# Kappa settings for the 004 reflection of a silicon wafer

## Problem

I want to set a silicon (001) wafer for its symmetric 004 reflection on a kappa goniometer, starting from the angles that an Eulerian cradle would use.

**Conventions.** My laboratory frame is right-handed, with $z$ vertical along the $\omega$ axis and $x$ pointing from the crystal to the source. The matrix $R_{\mathbf v}(\gamma)$ is an active, right-handed rotation by $\gamma$ about the unit vector $\mathbf v$. Each goniometer axis is specified by its direction when all angles are zero, so the rotation about the innermost axis stands on the right in a product. The Eulerian cradle turns the crystal by

$$G_E=R_z(\omega)\,R_x(\chi)\,R_z(\phi), \tag{1}$$

and the kappa goniometer turns it by

$$G_K=R_z(\omega_K)\,R_{\mathbf u}(\kappa)\,R_z(\phi_K),\qquad \mathbf u=(\sin\alpha,\,0,\,\cos\alpha). \tag{2}$$

The kappa axis $\mathbf u$ is inclined to the $\omega$ axis by a fixed angle $0<\alpha<\pi/2$. I call the innermost axis, which carries the crystal, the spindle. Angles are defined modulo $2\pi$, and I take $\chi$ and $\kappa$ between $-\pi$ and $\pi$. Formulas are in radians and numerical results in degrees. I treat the goniometer as ideal: the axes meet in one point, the dials have no zero errors, and every axis can make a full turn without collision or shadowing of the beam.

**Data.**

- The inclination of the kappa axis is $\alpha=50^\circ$.
- Silicon has the cubic diamond structure (space group 227, as compiled by Wing, 2021), so the reciprocal-lattice vector $hkl$ is parallel to the direction $[hkl]$.
- With all angles at zero, the directions [100], [010] and [001] lie along $x$, $y$ and $z$.
- The wavelength $\lambda$ is chosen so that the Bragg angle of 004 is $\theta=35^\circ$. I use the Laue condition without refraction.
- The scattering plane is horizontal, and the diffracted beam is the incident beam turned by $+2\theta$ about $z$.
- In the reflecting position, [110] is to lie in the scattering plane and point to the source side.

**Tasks.**

(a) Derive the conversion between the two sets of angles, its range and the number of solutions.

(b) Find the Eulerian setting of the wafer and all corresponding kappa settings.

(c) Verify the kappa settings by following [001] and [110] through the three rotations.

(d) The wafer is remounted, turned on its holder by $-\varepsilon$ about its own [110] direction, with $\varepsilon=2^\circ$. Find the motor movements that restore its orientation in the laboratory.

(e) Find the largest such tilt that can be corrected, and the smallest $\alpha$ that would serve for the untilted wafer.

## Solution

### (a) The conversion

The two instruments give the crystal the same orientation when $G_K=G_E$. I solve this equation in two stages, first for $\kappa$ and then for the other two angles.

**The tilt of the spindle.** The innermost rotation leaves $\hat{\mathbf z}$ unchanged in both (1) and (2). For the middle rotation I use Rodrigues' formula,

$$R_{\mathbf u}(\kappa)\,\mathbf r=\mathbf r\cos\kappa+(\mathbf u\times\mathbf r)\sin\kappa+\mathbf u\,(\mathbf u\cdot\mathbf r)(1-\cos\kappa). \tag{3}$$

With $\mathbf u\times\hat{\mathbf z}=(0,-\sin\alpha,0)$ and $\mathbf u\cdot\hat{\mathbf z}=\cos\alpha$, it gives

$$R_{\mathbf u}(\kappa)\,\hat{\mathbf z}=\begin{pmatrix}\sin\alpha\cos\alpha\,(1-\cos\kappa)\\ -\sin\alpha\sin\kappa\\ \cos^2\alpha+\sin^2\alpha\cos\kappa\end{pmatrix}.$$

The Eulerian counterpart is $R_x(\chi)\hat{\mathbf z}=(0,-\sin\chi,\cos\chi)$. The outer rotation does not change a $z$ component, so the two third components must agree:

$$\cos\chi=\cos^2\alpha+\sin^2\alpha\cos\kappa .$$

Subtracting both sides from 1 and passing to half angles, I get $\sin^2(\chi/2)=\sin^2\alpha\,\sin^2(\kappa/2)$. The roots are $\kappa=\pm\kappa_0$, where $\kappa_0$ has the sign of $\chi$ and satisfies

$$\boxed{\sin\frac{\kappa_0}{2}=\frac{\sin(\chi/2)}{\sin\alpha}} \tag{4}$$

A real root requires $|\sin(\chi/2)|\le\sin\alpha$. Both $|\chi|/2$ and $\alpha$ lie between 0 and $\pi/2$, where the sine increases, so the condition is

$$|\chi|\le 2\alpha . \tag{5}$$

**The other two angles.** I represent a rotation by $\gamma$ about $\mathbf v$ by the unit quaternion

$$q_{\mathbf v}(\gamma)=\cos\frac\gamma2+(v_x\mathbf i+v_y\mathbf j+v_z\mathbf k)\sin\frac\gamma2 ,$$

with $\mathbf i^2=\mathbf j^2=\mathbf k^2=\mathbf{ijk}=-1$. A product of rotations corresponds to the product of their quaternions in the same order. The kappa rotation is

$$q_{\mathbf u}(\kappa_0)=\cos\frac{\kappa_0}{2}+\mathbf i\,\sin\alpha\sin\frac{\kappa_0}{2}+\mathbf k\,\cos\alpha\sin\frac{\kappa_0}{2}.$$

I try to write it as a $\chi$ rotation between two equal rotations by an angle $\delta$ about $z$. Since $\mathbf i$ anticommutes with $\mathbf k$, I have $q_z(\delta)\,\mathbf i\,q_z(\delta)=\mathbf i\,q_z(-\delta)\,q_z(\delta)=\mathbf i$. Also $q_z(\delta)^2=\cos\delta+\mathbf k\sin\delta$. Hence

$$q_z(\delta)\,q_x(\chi)\,q_z(\delta)=\cos\frac\chi2\,(\cos\delta+\mathbf k\sin\delta)+\mathbf i\,\sin\frac\chi2 .$$

Neither quaternion has a $\mathbf j$ part, and their $\mathbf i$ parts agree by (4). The scalar and $\mathbf k$ parts agree if

$$\cos\frac\chi2\cos\delta=\cos\frac{\kappa_0}{2},\qquad \cos\frac\chi2\sin\delta=\cos\alpha\sin\frac{\kappa_0}{2}. \tag{6}$$

The squares of the two right-hand sides add up to $1-\sin^2\alpha\sin^2(\kappa_0/2)=\cos^2(\chi/2)$, so one angle $\delta$ satisfies both equations. In the range (5), $\cos(\chi/2)\ge\cos\alpha>0$ and $\cos(\kappa_0/2)\ge0$. Therefore $\cos\delta\ge0$, and the quotient of the equations (6) is to be inverted with the principal value:

$$\boxed{\delta=\arctan\left(\cos\alpha\,\tan\frac{\kappa_0}{2}\right)} \tag{7}$$

Inserting (4) in the second equation of (6) gives a form that contains $\chi$ directly,

$$\sin\delta=\cot\alpha\,\tan\frac\chi2 . \tag{8}$$

It includes the end points $\chi=\pm2\alpha$, where $\kappa_0=\pm\pi$ and $\delta=\pm\pi/2$. I have now shown that

$$R_{\mathbf u}(\kappa_0)=R_z(\delta)\,R_x(\chi)\,R_z(\delta). \tag{9}$$

**The two branches.** With (9), the product (2) becomes $R_z(\omega_K+\delta)R_x(\chi)R_z(\phi_K+\delta)$. Comparison with (1) gives branch A:

$$\omega_K=\omega-\delta,\qquad \kappa=\kappa_0,\qquad \phi_K=\phi-\delta . \tag{10}$$

A half turn about $z$ reverses the $x$ axis, so $R_z(-\pi)R_x(-\chi)R_z(-\pi)=R_x(\chi)$. The Eulerian triple $(\omega-\pi,-\chi,\phi-\pi)$ thus describes the same orientation as $(\omega,\chi,\phi)$. Both $\kappa_0$ and $\delta$ are odd in $\chi$, and applying (10) to this second triple gives branch B:

$$\omega_K=\omega+\delta-\pi,\qquad \kappa=-\kappa_0,\qquad \phi_K=\phi+\delta-\pi . \tag{11}$$

For $0<|\chi|<2\alpha$ there is no third solution. The angle $\kappa$ must be one of the two roots. For either root the spindle is not vertical, so its required azimuth fixes $\omega_K$, and the equation $G_K=G_E$ then fixes $R_z(\phi_K)$. At $|\chi|=2\alpha$, (10) and (11) coincide modulo $2\pi$. At $\chi=0$, I have $\kappa=0$ and the spindle lies along the $\omega$ axis, so any pair with $\omega_K+\phi_K=\omega+\phi$ is a solution.

**The reverse conversion.** Given a kappa setting, I read (9) in the other direction:

$$\chi=2\arcsin\left(\sin\alpha\sin\frac\kappa2\right),\qquad \omega=\omega_K+\delta,\qquad \phi=\phi_K+\delta , \tag{12}$$

where $\delta$ is (7) evaluated with the signed $\kappa$ in place of $\kappa_0$.

**A different zero.** If the kappa axis at $\omega_K=0$ has the azimuth $\beta$ instead of lying in the $xz$ plane, its rotation is $R_z(\beta)R_{\mathbf u}(\kappa)R_z(-\beta)$. On both branches I must then subtract $\beta$ from $\omega_K$ and add $\beta$ to $\phi_K$, while $\kappa_0$ and $\delta$ stay the same. In this problem $\beta=0$.

### (b) The settings for 004

The incident beam travels along $\mathbf s_0=(-1,0,0)$ and the diffracted beam along $\mathbf s_1=(-\cos2\theta,-\sin2\theta,0)$. The scattering vector is

$$\mathbf Q=\frac{2\pi}{\lambda}(\mathbf s_1-\mathbf s_0)=\frac{4\pi\sin\theta}{\lambda}\,\mathbf n,\qquad \mathbf n=(\sin\theta,\,-\cos\theta,\,0).$$

The Laue condition requires $\mathbf Q$ to equal the reciprocal-lattice vector 004. The lengths agree because $\theta$ is the Bragg angle, so it remains to bring [001] along $\mathbf n$. From (1),

$$G_E\,\hat{\mathbf z}=(\sin\chi\sin\omega,\,-\sin\chi\cos\omega,\,\cos\chi).$$

Choosing positive $\chi$, I obtain $\chi=\pi/2$ and $\omega=\theta$.

The direction [110] starts along $\mathbf t_0=(1,1,0)/\sqrt2$. It must end horizontal, perpendicular to $\mathbf n$ and with a positive $x$ component, that is, along

$$\mathbf t=(\cos\theta,\,\sin\theta,\,0)=R_z(\theta)\,\hat{\mathbf x}.$$

Since $R_x(\chi)$ leaves $\hat{\mathbf x}$ fixed, this requires $R_z(\phi)\mathbf t_0=\hat{\mathbf x}$, or $\phi=-\pi/4$. The Eulerian setting is

$$\omega=35^\circ,\qquad \chi=90.0^\circ,\qquad \phi=-45.0^\circ .$$

The limit (5) is $2\alpha=100.0^\circ$. The required $\chi$ is smaller, so there are two kappa settings. Equation (4) gives

$$\sin\frac{\kappa_0}{2}=0.70711\,/\,0.76604=0.92306,\qquad \kappa_0=134.76^\circ ,$$

and (7) gives

$$\tan\delta=0.64279\times2.3997=1.5425,\qquad \delta=57.05^\circ .$$

At $\chi=\pi/2$, the equation for $\cos\chi$ and equation (8) reduce to

$$\cos\kappa_0=-\cot^2\alpha=-0.7041,\qquad \sin\delta=\cot\alpha=0.8391,$$

which return the same two angles. From (10) and (11), the settings are:

| Branch | $\omega_K$ | $\kappa$ | $\phi_K$ |
|---|---|---|---|
| A | $-22.05^\circ$ | $134.76^\circ$ | $-102.05^\circ$ |
| B | $-87.95^\circ$ | $-134.76^\circ$ | $-167.95^\circ$ |

The detector stands at $2\theta=70.0^\circ$ for both.

The branches differ in the position of the kappa axis, whose azimuth from $x$ is $\omega_K$. The spindle has the azimuth $\omega-\pi/2$, here $-55.0^\circ$. By (10) and (11), $\omega_K=(\omega-\pi/2)\pm(\pi/2-\delta)$. The two positions of the kappa axis are therefore mirror images in the vertical plane through the spindle, at $32.95^\circ$ in azimuth on either side of it.

### (c) Check by direct rotation

The targets are

$$\mathbf n=(0.5736,\ -0.8192,\ 0),\qquad \mathbf t=(0.8192,\ 0.5736,\ 0).$$

I apply the three factors of (2) from right to left, using (3) for the kappa rotation, so this check does not rely on the quaternions. The entries below are unit vectors in the laboratory frame.

| Branch | After the rotation by | [001] | [110] |
|---|---|---|---|
| A | $\phi_K$ | $(0,\ 0,\ 1)$ | $(0.5440,\ -0.8391,\ 0)$ |
| A | $\kappa$ | $(0.8391,\ -0.5440,\ 0)$ | $(0.5440,\ 0.8391,\ 0)$ |
| A | $\omega_K$ | $(0.5736,\ -0.8192,\ 0)$ | $(0.8192,\ 0.5736,\ 0)$ |
| B | $\phi_K$ | $(0,\ 0,\ 1)$ | $(-0.5440,\ -0.8391,\ 0)$ |
| B | $\kappa$ | $(0.8391,\ 0.5440,\ 0)$ | $(-0.5440,\ 0.8391,\ 0)$ |
| B | $\omega_K$ | $(0.5736,\ -0.8192,\ 0)$ | $(0.8192,\ 0.5736,\ 0)$ |

Both branches end at $\mathbf n$ and $\mathbf t$. A rotation is fixed by its action on two non-parallel vectors, so both reproduce the whole orientation of the crystal.

### (d) Correcting a tilt

For $\phi=-\pi/4$ I have $\mathbf t_0=R_z(-\phi)\hat{\mathbf x}$, so the remounting is the rotation

$$M=R_{\mathbf t_0}(-\varepsilon)=R_z(-\phi)\,R_x(-\varepsilon)\,R_z(\phi).$$

It acts on the crystal before the goniometer does. With $\omega$ and $\phi$ as before and a new cradle angle $\chi'$,

$$R_z(\omega)\,R_x(\chi')\,R_z(\phi)\,M=R_z(\omega)\,R_x(\chi'-\varepsilon)\,R_z(\phi).$$

The old orientation is restored by $\chi'=\pi/2+\varepsilon$, which is $92.0^\circ$. On the Eulerian cradle this is a movement of one motor. Equations (4) and (7) now give $\kappa_0'=139.78^\circ$ and $\delta'=60.33^\circ$, so the new setting on branch A is

$$\omega_K=-25.33^\circ,\qquad \kappa=139.78^\circ,\qquad \phi_K=-105.33^\circ .$$

All three motors move:

$$\Delta\kappa=5.02^\circ,\qquad \Delta\omega_K=\Delta\phi_K=-3.29^\circ .$$

By (11), the movements on branch B have the same sizes and the opposite signs. If I moved $\kappa$ on branch A and left the other two motors at rest, (12) shows that $\chi$ would be right, but $\omega$ and $\phi$ would each exceed their targets by $3.29^\circ$.

To find the rates of these movements, I differentiate (4) and use the first equation of (6), and then differentiate (8):

$$\frac{d\kappa_0}{d\chi}=\frac{\cos(\chi/2)}{\sin\alpha\,\cos(\kappa_0/2)}=\frac{1}{\sin\alpha\cos\delta},\qquad \frac{d\delta}{d\chi}=\frac{\cot\alpha}{2\cos^2(\chi/2)\cos\delta}. \tag{13}$$

At $\chi=\pi/2$ the rates are $2.400$ and $1.543$ degrees per degree of $\chi$. Multiplied by $\varepsilon$, they give the first-order estimates $\Delta\kappa\approx4.80^\circ$ and $\Delta\delta\approx3.09^\circ$. Both lie below the finite changes found above, because $\cos\delta$ and $\cos(\chi/2)$ decrease, and both rates therefore increase, as $\chi$ grows.

### (e) The limits

The corrected setting exists as long as $\pi/2+\varepsilon\le2\alpha$. The largest tilt is

$$\varepsilon_{\max}=2\alpha-\frac\pi2=10.0^\circ .$$

At this tilt $\kappa_0=\pi$ and $\delta=\pi/2$, and the branches merge. Both rates (13) diverge as the limit is approached, since $\cos\delta\to0$.

A vertical tangent at $\chi=2\alpha$ shows this divergence in the curves of $\kappa_0$ and $\delta$ against $\chi$, plotted for $\alpha=50^\circ$. Both angles grow almost linearly at small $\chi$, but the untilted wafer, at $\chi=90.0^\circ$, lies where the curves already steepen. The remaining $10.0^\circ$ of $\chi$ take $\kappa_0$ from $134.76^\circ$ to a half turn and $\delta$ from $57.05^\circ$ to a quarter turn.

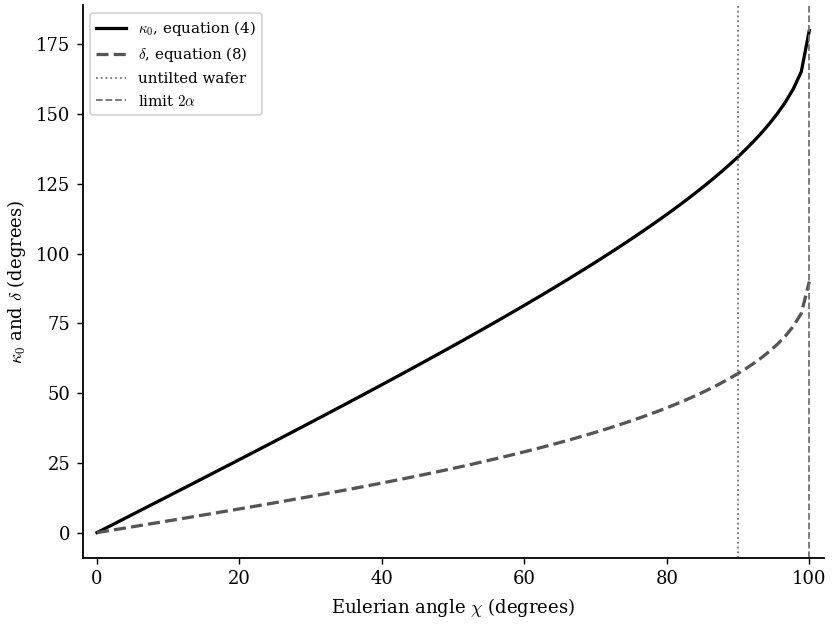

This limit belongs to the prescribed direction of [110]. If I allow [110] to point along $-\mathbf t$, I can turn the spindle by a further $\pi$, for which

$$R_z(\phi+\pi)\,M=R_x(\varepsilon)\,R_z(\phi+\pi).$$

The 004 reflection then occurs at $\chi=\pi/2-\varepsilon$, which satisfies (5) on this instrument for every tilt between 0 and $\pi/2$.

For the untilted wafer, [001] lies along the spindle and has to be horizontal, so $|\chi|=\pi/2$ whatever the azimuth of [110]. By (5), the smallest inclination that serves is $\alpha=\pi/4$, or $45.0^\circ$. There the two branches coincide and no margin is left for increasing $\chi$. With $\alpha=50^\circ$, the wafer reflects at $\kappa=\pm134.76^\circ$, with a margin of $10.0^\circ$ in $\chi$.